\section*{Rotational energy loss of electrons to molecular quadrupoles}

\textbf{Conventions.} An electron of mass $m$ and energy $\varepsilon$ meets a homonuclear rigid rotor with levels $BJ(J+1)$. The wave number is $k$ before and $k'$ after the collision. Far from the molecule, with axis $\hat s$, the anisotropic potential energy in atomic units is $-qP_2(\hat s\cdot\hat r)/r^3$, which defines the quadrupole moment $q$ (unit $ea_0^2$). This form is used at all $r$, in the first Born approximation. Energy lost by the electron counts as positive. Recoil is treated separately, in Problem 6.

\subsection*{Problem 1. Scattering amplitude}
Find the Born amplitude for fixed $\hat s$ and momentum transfer $\vec K\neq 0$.

\textbf{Solution.} In atomic units
\begin{equation}
f=-\frac{1}{2\pi}\int e^{i\vec K\cdot\vec r}\left(-\frac{q\,P_2(\hat s\cdot\hat r)}{r^3}\right)d^3r .
\end{equation}
The $l=2$ part of the plane wave gives the angular integral $-4\pi j_2(Kr)P_2(\hat s\cdot\hat K)$. Since $j_2(x)/x=-\frac{d}{dx}[j_1(x)/x]$ and $j_1(x)/x\to 1/3$ for $x\to0$,
\begin{equation}
\int_0^\infty \frac{j_2(Kr)}{r}\,dr=\frac13,\qquad
f=-\frac{2q}{3}P_2(\hat s\cdot\hat K).
\label{amp}
\end{equation}
The magnitude of $\vec K$ has dropped out.

\subsection*{Problem 2. Cross sections for $J\to J\pm2$}
Average over the initial $M$, sum over the final $M'$, and obtain the cross sections.

\textbf{Solution.} Define
\begin{equation}
S_{JJ'}=\frac{1}{2J+1}\sum_{MM'}\left|\langle J'M'|P_2(\hat s\cdot\hat K)|JM\rangle\right|^2 .
\end{equation}
The sum does not depend on the direction $\hat K$, so it may be averaged over $\hat K$. The addition theorem turns the sums over $M$ and $M'$ into $P_J(\mu)$ and $P_{J'}(\mu)$ with $\mu=\hat s\cdot\hat s'$. The average of $P_2(\hat s\cdot\hat K)P_2(\hat s'\cdot\hat K)$ is $P_2(\mu)/5$. Hence
\begin{equation}
S_{JJ'}=\frac{2J'+1}{10}\int_{-1}^{1}P_J(\mu)P_2(\mu)P_{J'}(\mu)\,d\mu .
\label{S}
\end{equation}
Apply $(2J+1)\mu P_J=(J+1)P_{J+1}+JP_{J-1}$ twice. The coefficients of $P_{J+2}$ and $P_{J-2}$ in $\mu^2P_J$ are
\begin{equation}
a_J=\frac{(J+1)(J+2)}{(2J+1)(2J+3)},\qquad
b_J=\frac{J(J-1)}{(2J-1)(2J+1)} .
\label{ab}
\end{equation}
With $P_2=(3\mu^2-1)/2$ and $\int P_{J'}^2d\mu=2/(2J'+1)$, equation \eqref{S} gives $S_{J,J+2}=3a_J/10$ and $S_{J,J-2}=3b_J/10$. By \eqref{amp} the cross section is $(k'/k)\,4\pi\,(4q^2/9)\,S_{JJ'}$. Restoring $a_0^2$,
\begin{equation}
\sigma_{J\to J+2}=\frac{k'}{k}s_0a_J,\quad
\sigma_{J\to J-2}=\frac{k'}{k}s_0b_J,\quad
s_0=\frac{8\pi q^2a_0^2}{15}.
\label{GS}
\end{equation}
These are the Gerjuoy--Stein cross sections. For $J=0$ and $J=1$ the downward one vanishes through $b_J=0$.

\subsection*{Problem 3. The sum rule}
Take $\varepsilon$ far above the transition energies, so that $k'/k\to1$. Find the net loss cross section $Q_J$, energy times cross section, upward minus downward.

\textbf{Solution.} The upward step costs $BJ$-dependent energy $(4J+6)B$; the downward step returns $(4J-2)B$. Therefore
\begin{equation}
\begin{aligned}
Q_J&=s_0B\left[(4J+6)a_J-(4J-2)b_J\right]\\
&=2s_0B\,\frac{(J+1)(J+2)-J(J-1)}{2J+1}=4Bs_0 .
\end{aligned}
\label{sum}
\end{equation}
The last numerator is $4J+2$, and $J$ cancels. For populations $p_J$ with $\sum_Jp_J=1$,
\begin{equation}
\sum_Jp_JQ_J=4Bs_0 .
\end{equation}
In this limit the loss is independent of the rotational population.

\subsection*{Problem 4. First correction in $B/\varepsilon$}
Keep $k'/k$ to first order and find what the limit in Problem 3 demands.

\textbf{Solution.} Energy conservation gives $k'/k=\sqrt{1-(4J+6)B/\varepsilon}$ upward and $\sqrt{1+(4J-2)B/\varepsilon}$ downward. Both first-order terms lower the net loss:
\begin{equation}
Q_J=4Bs_0-\frac{s_0B^2}{2\varepsilon}\left[(4J+6)^2a_J+(4J-2)^2b_J\right]+\dots
\end{equation}
The bracket equals $8[J(J+1)+3]$, so
\begin{equation}
Q_J=4Bs_0\left[1-\frac{B\,[J(J+1)+3]}{\varepsilon}+\dots\right].
\label{corr}
\end{equation}
The sum rule requires $\varepsilon\gg B[J(J+1)+3]$ for the populated levels. At first order the population enters again.

\subsection*{Problem 5. Swarm average with thresholds}
Let the electrons be Maxwellian at $T_e$, with $\Theta=k_BT_e$ and mean speed $\langle v\rangle$. Let the rotor be thermal at gas temperature $T$, with nuclear spin weights $g_J$ equal for levels of the same parity. Find the mean loss rate per electron and per molecule density without expanding $k'/k$.

\textbf{Solution.} With $y=\varepsilon/\Theta$, a function $h$ of energy has the average
\begin{equation}
\langle v\,h\rangle=\langle v\rangle\int_0^\infty y\,h(\Theta y)\,e^{-y}\,dy .
\label{avg}
\end{equation}
For $J\to J+2$ put $\Delta_J=(4J+6)B$ and $z_J=\Delta_J/(2\Theta)$. The substitution $y=z_J(1+\cosh t)$ gives
\begin{equation}
G_J=\int_{2z_J}^{\infty}\sqrt{y(y-2z_J)}\;e^{-y}dy=z_Je^{-z_J}K_1(z_J),
\end{equation}
where $K_1$ is a modified Bessel function. The reverse process $J+2\to J$ has the average $e^{2z_J}G_J$, by shifting $y$. The populations are
\begin{equation}
p_J=\frac{g_J(2J+1)e^{-BJ(J+1)/k_BT}}{Z},
\end{equation}
with $Z$ the sum of the numerators. They satisfy $p_{J+2}b_{J+2}=p_Ja_Je^{-\Delta_J/k_BT}$. Collecting each pair of levels, the loss rate is $4Bs_0\langle v\rangle\,\eta$ with
\begin{equation}
\eta=\sum_J p_J\,\frac{(J+1)(J+2)}{2(2J+1)}\,G_J
\left[1-e^{-\Delta_J\left(\frac{1}{k_BT}-\frac{1}{\Theta}\right)}\right].
\label{eta}
\end{equation}
At $T_e=T$ the bracket vanishes, as detailed balance demands. For $\Theta\to\infty$ at fixed $T$, $G_J\to1$ and the sum rule returns $\eta\to1$.

\subsection*{Problem 6. Energy balance in a field}
Let momentum transfer come from isotropic elastic scattering alone, with constant cross section $\sigma_m$, on molecules of mass $M\gg m$ and density $N$. Besides this, only rotational transitions exchange energy. Relate $T_e$ to the reduced field $E/N$.

\textbf{Solution.} Write the velocity distribution as $f_0+f_1\cos\theta$, with $\theta$ measured from the electric force. The stationary two-term equation is $(eE/m)\,df_0/dv=-N\sigma_mvf_1$. For Maxwellian $f_0$ it gives $f_1=eEf_0/(N\sigma_m\Theta)$. The drift speed and the power gained per electron, divided by $N\langle v\rangle$, are
\begin{equation}
v_d=\frac{eE\langle v\rangle}{3N\sigma_m\Theta},\qquad
\frac{eEv_d}{N\langle v\rangle}=\frac{e^2(E/N)^2}{3\sigma_m\Theta}.
\end{equation}
Recoil from molecules at rest takes the mean energy $2m\varepsilon/M$ per collision. Its average by \eqref{avg} is $(4m/M)\sigma_m\Theta$ in the same normalization. At leading order in $m/M$ the thermal motion of the molecules adds a term linear in $T$, and the total must vanish at $T=T_e$. Thus
\begin{equation}
\frac{e^2(E/N)^2}{3\sigma_m\Theta}=4Bs_0\,\eta+\frac{4m}{M}\sigma_m(\Theta-k_BT).
\label{bal}
\end{equation}
Let $x=T_e/T$ and divide by $4Bs_0$:
\begin{equation}
\frac{\gamma}{x}=\eta(x)+\rho(x-1),\quad
\gamma=\frac{e^2(E/N)^2}{12Bs_0\sigma_mk_BT},\quad
\rho=\frac{m\sigma_mk_BT}{MBs_0}.
\label{red}
\end{equation}
In the sum-rule limit $\eta=1$ the positive root is
\begin{equation}
x_0=\frac{-(1-\rho)+\sqrt{(1-\rho)^2+4\rho\gamma}}{2\rho}.
\label{x0}
\end{equation}

\subsection*{Problem 7. Model hydrogen at 300 K and 1 Td}
Apply the sum rule to a model hydrogen gas and test its premise.

\textbf{Data.} Gas temperature 300 K; reduced field 10⁻²¹ V m$^2$, which is 1 Td; molecular mass 2.016 amu. Assumed model parameters: $B$ = 7.5 meV, $q$ = 0.5, $\sigma_m$ = 10⁻¹⁹ m$^2$. The model takes $g_J=1$ for even and $g_J=3$ for odd $J$, with all levels thermal at $T$. The sums run from $J=0$ to $J=12$.

\textbf{Solution.} Equation \eqref{GS} gives $s_0$ = 1.17 × 10⁻²¹ m$^2$. The sum rule \eqref{sum} then gives
\[
4Bs_0=\text{3.52 \times 10^{-23} eV m}^2 .
\]
The reduced parameters are $\gamma$ = 3.66 and $\rho$ = 0.0800.

\emph{Sum-rule limit.} Equation \eqref{x0} gives $x_0$ = 3.13, hence $\Theta$ = 80.9 meV. For $J=1$ the correction scale in \eqref{corr} is $5B$ = 37.5 meV, and the upward threshold is $10B$ = 75 meV. The threshold exceeds half of this $\Theta$, so the premise of energies far above the spacing is not met.

\emph{With thresholds.} The root of \eqref{red} with $\eta$ from \eqref{eta} is $x$ = 4.33, hence $\Theta$ = 112 meV. There
\[
\eta=\text{0.581} .
\]
The rotational loss rate per electron and per molecule density is
\[
4Bs_0\langle v\rangle\eta=\text{4.58 \times 10^{-18} eV m}^3\,\text{s}^{-1},
\qquad \langle v\rangle=\sqrt{\frac{8\Theta}{\pi m}} .
\]
Rotation takes the fraction 0.686 of the power supplied by the field; recoil takes the rest.

The total loss in the sum-rule limit is compared with the loss including thresholds, and both with the gain from the field, as functions of $x=T_e/T$ at $T$ = 300 K and $E/N$ = 10⁻²¹ V m$^2$, with the other parameters as in the data. The gain curve meets the sum-rule loss at $x_0$ = 3.13 and the lower loss with thresholds at $x$ = 4.33, so the thresholds leave the electrons hotter. At $x=1$ the loss with thresholds vanishes, while the sum-rule loss does not.

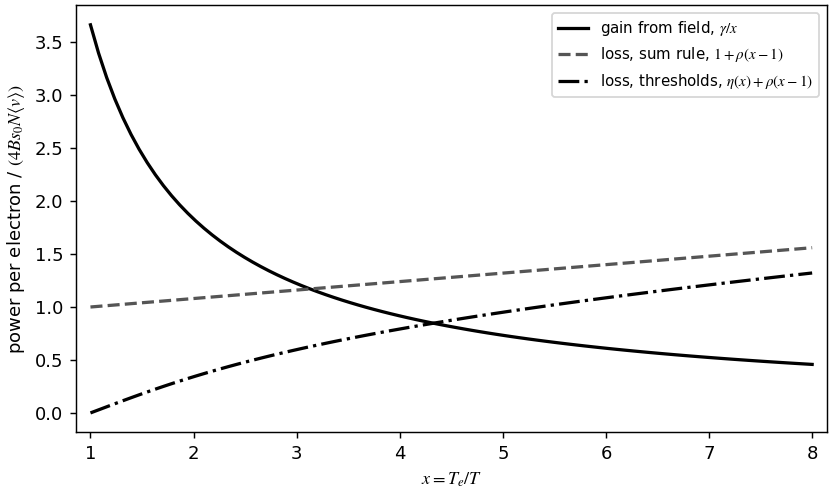

The full sum rule overstates the rotational loss at this $\Theta$ by the factor $1/\eta$ = 1.72, and its use in the balance makes the electrons too cold. For this model at 1 Td, $4Bs_0$ is the high-energy limit of the loss cross section, and \eqref{eta} supplies the factor that the swarm average needs.